# Inferring bare mass, $Z$ and $\Sigma(0)$ from a local self-energy

## Problem

A one-band model of a heavy-fermion oxide has the bare dispersion $\varepsilon_k=\hbar^2k^2/2m$ and a momentum-independent self-energy $\Sigma(\omega)$. The data below are made for this exercise. They and the inferred values belong to the model, not to LiV₂O₄.

| Quantity | Value | Standard error | Unit |
|---|---|---|---|
| Fermi wave number $k_F$ | 6.0 | 0.1 | nm⁻¹ |
| Local spectral function $A(0)$, per spin and volume | 8.0 | 0.4 | eV⁻¹ nm⁻³ |
| Electronic $\gamma=\lim_{T\to0}C/(VT)$ | 1250 | 50 | J m⁻³ K⁻² |
| Chemical potential $\mu$, from the bare band bottom | 1.90 | 0.02 | eV |

Find $m$, $Z$, $\Sigma(0)$ and the quasiparticle mass $m^*$, with their errors. The four data errors are independent.

## What the data measure

**Premises.** The state is a paramagnetic Fermi liquid obeying Luttinger's theorem. Energies $\omega$ are counted from $\mu$. At $T=0$, $\Sigma$ is the retarded self-energy including its static part, $\mathrm{Im}\,\Sigma$ vanishes as $\omega^2$, and $Z=[1-\mathrm{Re}\,\Sigma'(0)]^{-1}$.

**Fermi surface.** The propagator is $G=[\omega+\mu-\varepsilon_k-\Sigma(\omega)]^{-1}$. Its pole reaches $\omega=0$ where $\varepsilon_k=\mu-\Sigma(0)$, a constant-energy surface of the bare band. Luttinger's theorem gives it the non-interacting volume at the same density, so

$$\mu-\Sigma(0)=\mu_0=\frac{\hbar^2k_F^2}{2m}.$$

**Mass.** Expanding the pole condition to first order in $\omega$ gives $\omega=Z(\varepsilon_k-\mu_0)$. Hence $m^*=m/Z$, and the quasiparticle density of states per spin is $N_0(\mu_0)/Z$.

**Pinning.** Since $\mathrm{Im}\,\Sigma(0)=0$,

$$A(0)=\int d\varepsilon\,N_0(\varepsilon)\,\delta(\mu_0-\varepsilon)=N_0(\mu_0)=\frac{mk_F}{2\pi^2\hbar^2}.$$

No factor $Z$ appears here. The specific heat does contain it: with two spins,

$$\gamma=\frac{2\pi^2k_B^2}{3}\,\frac{N_0(\mu_0)}{Z}.$$

## Inversion

$$m=\frac{2\pi^2\hbar^2A(0)}{k_F},\qquad Z=\frac{2\pi^2k_B^2A(0)}{3\gamma},$$

$$\Sigma(0)=\mu-\frac{k_F^3}{4\pi^2A(0)},\qquad m^*=\frac mZ=\frac{3\hbar^2\gamma}{k_B^2k_F}.$$

## Errors

Write $a=\delta A(0)/A(0)$, $g=\delta\gamma/\gamma$ and $\kappa=\delta k_F/k_F$. To first order,

$$\frac{\delta m}{m}=a-\kappa,\qquad \frac{\delta Z}{Z}=a-g,\qquad \frac{\delta m^*}{m^*}=g-\kappa,$$

$$\delta\Sigma(0)=\delta\mu+\mu_0(a-3\kappa).$$

With $r_A,r_\gamma,r_k$ the relative standard errors of $A(0)$, $\gamma$ and $k_F$, and $u_\mu$ the absolute standard error of $\mu$, independence gives relative variances $r_A^2+r_k^2$ for $m$, $r_A^2+r_\gamma^2$ for $Z$ and $r_\gamma^2+r_k^2$ for $m^*$. The variance of $\Sigma(0)$ is $u_\mu^2+\mu_0^2(r_A^2+9r_k^2)$.

## Answer

| Parameter | Value | Standard error |
|---|---|---|
| $m/m_e$ | 2.01 | 0.11 |
| $Z$ | 0.0501 | 0.0032 |
| $\Sigma(0)$ in eV | 1.22 | 0.05 |
| $m^*/m_e$ | 40.0 | 1.7 |

The bare Fermi energy is $\mu_0=$ 0.684 eV.

The errors of $m$ and $Z$ share $a$, which cancels in $m/Z$. Treating $m$ and $Z$ as independent would add $2r_A^2$ to the relative variance of $m^*$ and raise the error of $m^*/m_e$ from 1.7 to 3.3. Compute $m^*$ directly from $\gamma$ and $k_F$, or carry the covariance.

How much does the error of $m^*$ grow with the uncertainty of $A(0)$ if the covariance is dropped? The standard error of $m^*/m_e$ is plotted both ways against that of $A(0)$, with $A(0)=$ 8.0 eV⁻¹ nm⁻³, $\gamma=$ 1250 ± 50 J m⁻³ K⁻² and $k_F=$ 6.0 ± 0.1 nm⁻¹ held fixed. The two results agree when $A(0)$ is exact, but then the correct error stays constant while the one that treats $m$ and $Z$ as independent keeps rising.

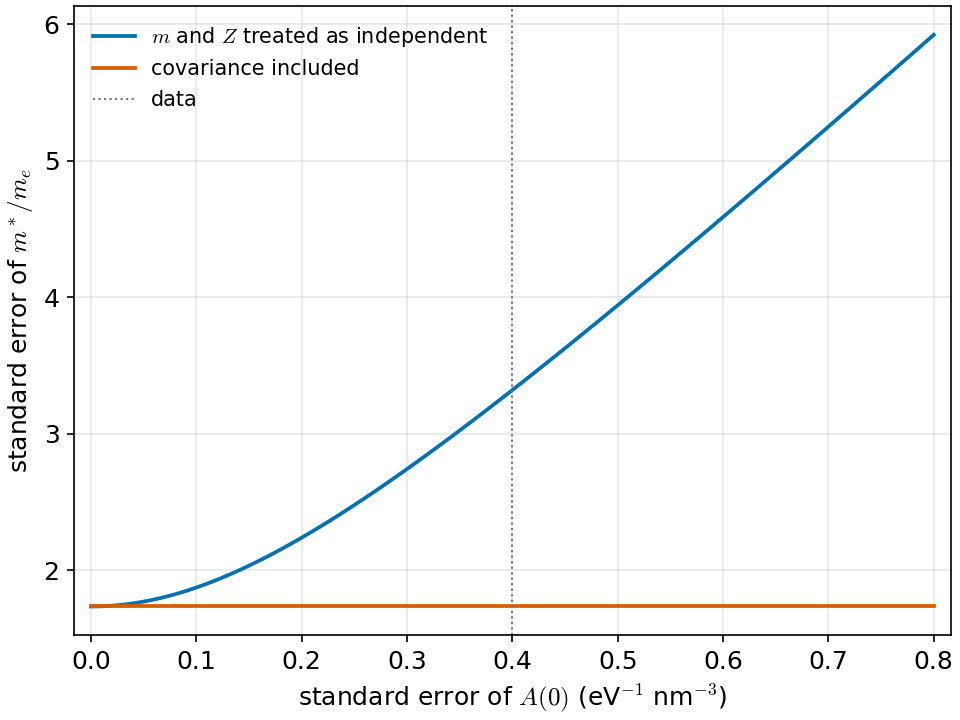

